# Moisture reaction front in a PECVD oxide: parameters from stress and mass data

## Problem

A blanket PECVD SiO₂ film of thickness $h$ = 500 nm lies on a thick, impermeable substrate. At $t=0$ the dry film is exposed to room air of constant temperature and humidity. Its thickness-averaged in-plane stress $\bar\sigma$ (tension positive) is then followed. All readings below are made up for this exercise and rounded as data are.

Let $y=-\Delta\bar\sigma$ be the compressive change since $t=0$, and let $\tau=t/t_1$ with $t_1$ = 1 hour.

| Early readings, $\tau$ | $y$ (MPa) |
|---|---|
| 4 | 25 |
| 9 | 35 |
| 16 | 49 |
| 25 | 61 |
| 36 | 71 |
| 49 | 85 |

| Late readings, $\tau$ | $y$ (MPa) |
|---|---|
| 150 | 121 |
| 200 | 119 |
| 250 | 121 |

Each $y$ has an independent standard uncertainty $u_y$ = 1 MPa, rounding included. The times and the zero of stress are taken as exact. The mass gain per area after the last reading is $\mu$ = 1.50 × 10⁻⁵ kg/m², with standard uncertainty 3 × 10⁻⁷ kg/m². The thickness has standard uncertainty 10 nm. The biaxial modulus is assumed to be $M$ = 80 GPa, with an assumed standard uncertainty of 4 GPa. A water molecule has mass $m_w$ = 18.015 amu.

Water dissolves at the surface to concentration $c_s$, diffuses with diffusivity $D$, and is trapped quickly and irreversibly at $N$ sites per volume, one molecule per site, with $N\gg c_s$. Filled sites give the oxide a free linear swelling strain $\varepsilon$; dissolved water gives none. The response is linear elastic, and $M$ and $h$ stay constant.

Infer every parameter combination that the data determine, with its standard uncertainty.

## Solution

### (a) Motion of the front

Fast trapping divides the film into a filled layer $0<x<s(t)$ and an empty remainder. In the filled layer the dissolved concentration obeys $\partial_t c=D\,\partial_x^2c$, with $c(0,t)=c_s$ and $c(s,t)=0$. The solution with $s=2\lambda\sqrt{Dt}$ is

$$c=c_s\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right].$$

The flux arriving at the front fills new sites, so $N\dot s=-D\,\partial_xc|_{x=s}$. Inserting the solution gives

$$\sqrt{\pi}\,\lambda e^{\lambda^2}\operatorname{erf}\lambda=\frac{c_s}{N}.$$

For $c_s/N\to0$ the left side tends to $2\lambda^2$. Hence, to leading order,

$$s=\sqrt{\frac{2Dc_st}{N}},\qquad t_s=\frac{Nh^2}{2Dc_s},$$

where $t_s$ is the time at which the front reaches the substrate.

### (b) Stress

The thick substrate fixes the in-plane total strain. In the filled layer the elastic in-plane strain therefore changes by $-\varepsilon$. Since the film surface is free of traction, the biaxial stress there changes by $-M\varepsilon$. Averaging over the thickness gives

$$\Delta\bar\sigma=-\frac{M\varepsilon}{h}\sqrt{\frac{2Dc_st}{N}}\quad(t\le t_s),\qquad \Delta\bar\sigma=-M\varepsilon\quad(t\ge t_s).$$

In terms of the readings, $y=b\sqrt{\tau}$ before saturation and $y=p$ after it, with

$$p=M\varepsilon,\qquad \tau_s=\frac{t_s}{t_1}=\left(\frac pb\right)^2 .$$

### (c) What can be determined

The stress data give $p$ and $b$, hence $\varepsilon$ and the front constant

$$K=\frac{Dc_s}{N}=\frac{h^2}{2t_s}.$$

At saturation the mass gain is $\mu=m_wh(N+c_s)$, which is $m_whN$ to leading order in $c_s/N$. This supplies $N$, and then the permeability $P=Dc_s=KN$:

$$N=\frac{\mu}{m_wh},\qquad P=\frac{\mu h}{2m_wt_s}.$$

Replacing $D$ by $aD$ and $c_s$ by $c_s/a$ leaves these leading-order predictions unchanged. The data therefore do not separate $D$ from $c_s$.

### (d) Fits

Minimising $\sum_i(y_i-b\sqrt{\tau_i})^2$ over the six early readings gives

$$b=\frac{\sum_i\sqrt{\tau_i}\,y_i}{\sum_i\tau_i},\qquad u_b^2=\sum_i\left(\frac{\partial b}{\partial y_i}\right)^2u_y^2=\frac{u_y^2}{\sum_i\tau_i}.$$

The mean of the three late readings gives $p$, with $u_p=u_y/\sqrt3$. Numerically:

- $b$ = 12.1 ± 0.08 MPa
- $p$ = 120.3 ± 0.6 MPa

The two fits use separate readings, so their errors are independent. First-order propagation through $\tau_s=(p/b)^2$ yields

$$\left(\frac{u_{\tau_s}}{\tau_s}\right)^2=4\left[\left(\frac{u_p}{p}\right)^2+\left(\frac{u_b}{b}\right)^2\right].$$

Thus $t_s$ = 99.5 ± 1.7 hours. The last early reading lies more than three standard uncertainties before $t_s$, and the first late reading more than three after it. This confirms the assignment of the readings to the two branches.

The nine squared residuals, divided by $u_y^2$, sum to 8.08. With two fitted parameters the expected sum is 7, and for Gaussian errors its standard deviation is $\sqrt{2\times7}$. The sum lies within one standard deviation of its expectation, so the data are consistent with the model at the stated reading error.

$\sqrt{\tau}$ runs along the horizontal axis of the figure, which shows the readings of $y$ and the fitted model with $b$ = 12.1 MPa and $p$ = 120.3 MPa held fixed. The early readings follow a straight line through the origin and the late ones lie along the plateau. The two branches meet at $\sqrt{\tau_s}$ = 9.97, where the front reaches the substrate.

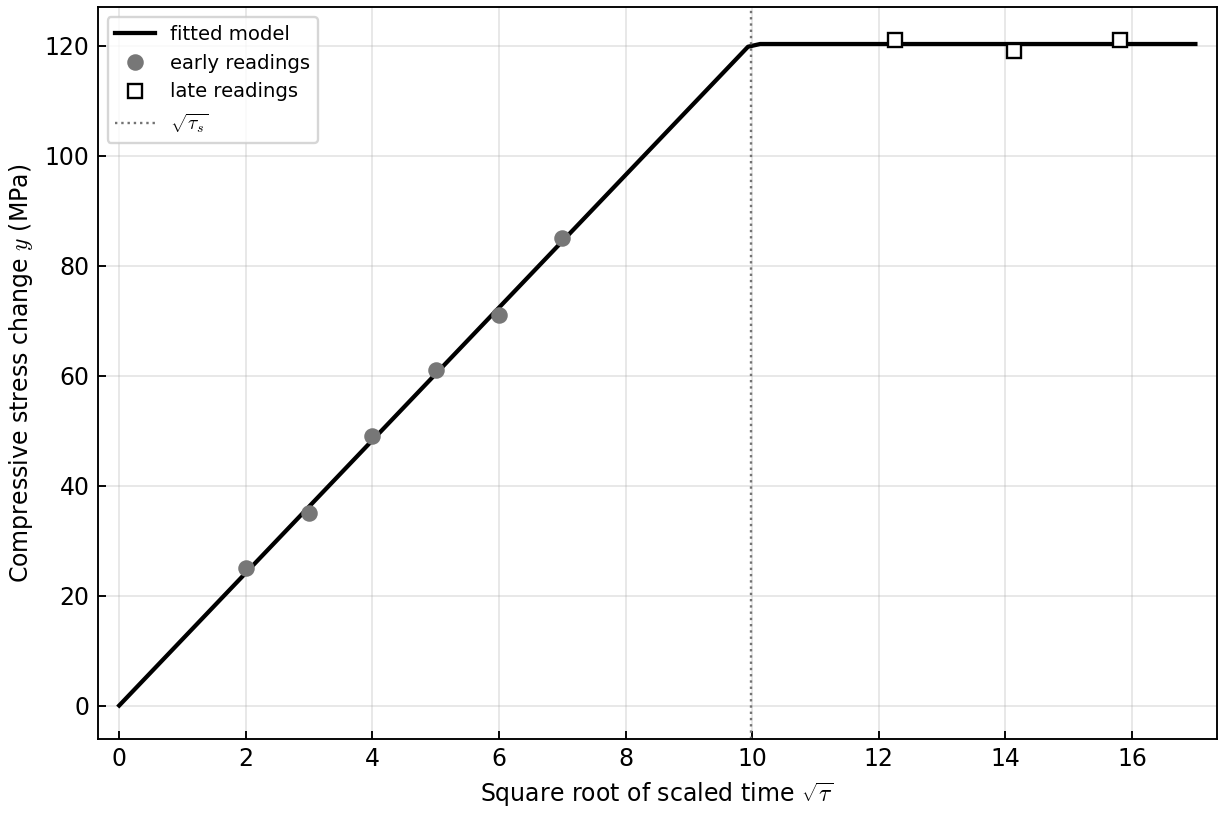

### (e) Error propagation to the parameters

Write $r_q=u_q/q$ for the relative standard uncertainty of a quantity $q$. The errors of $\mu$, $h$, $M$, $p$ and $b$ are taken as independent, and $m_w$ as exact. Expressing each result through these independent quantities before differentiating gives, to first order,

$$r_\varepsilon^2=r_p^2+r_M^2,\qquad r_K^2=4r_h^2+4r_p^2+4r_b^2,$$

$$r_N^2=r_\mu^2+r_h^2,\qquad r_P^2=r_\mu^2+r_h^2+4r_p^2+4r_b^2 .$$

The last line needs care. In $P=Nh^2/(2t_s)$ the inferred $N$ already contains $1/h$, so $P$ varies as $h$, not as $h^2$. Treating $N$ and $h$ as independent would replace $r_h^2$ by $5r_h^2$ and give a relative uncertainty of 5.2 % instead of 3.3 %.

### (f) Results

| Parameter | Value | Relative standard uncertainty |
|---|---|---|
| Swelling strain $\varepsilon$ | 0.150 % | 5.0 % |
| Front constant $K=Dc_s/N$ | 3.49 × 10⁻¹⁹ m²/s | 4.3 % |
| Site density $N$ | 1.00 × 10²¹ cm⁻³ | 2.8 % |
| Permeability $P=Dc_s$ | 3.50 × 10⁶ cm⁻¹ s⁻¹ | 3.3 % |

The modulus contributes more to the uncertainty of $\varepsilon$ than the stress readings do. It does not affect $K$, because $M$ cancels in $p/b$. The value of $\varepsilon$ rests on the assumed modulus; all four values belong to the model film and its made-up readings.

**Back-substitution.** At $\tau$ = 25 the inferred parameters give

$$\Delta\bar\sigma=-\frac{M\varepsilon}{h}\sqrt{\frac{2Pt}{N}},$$

which equals −60.3 MPa. The reading is −61 MPa, and the difference is smaller than $u_y$.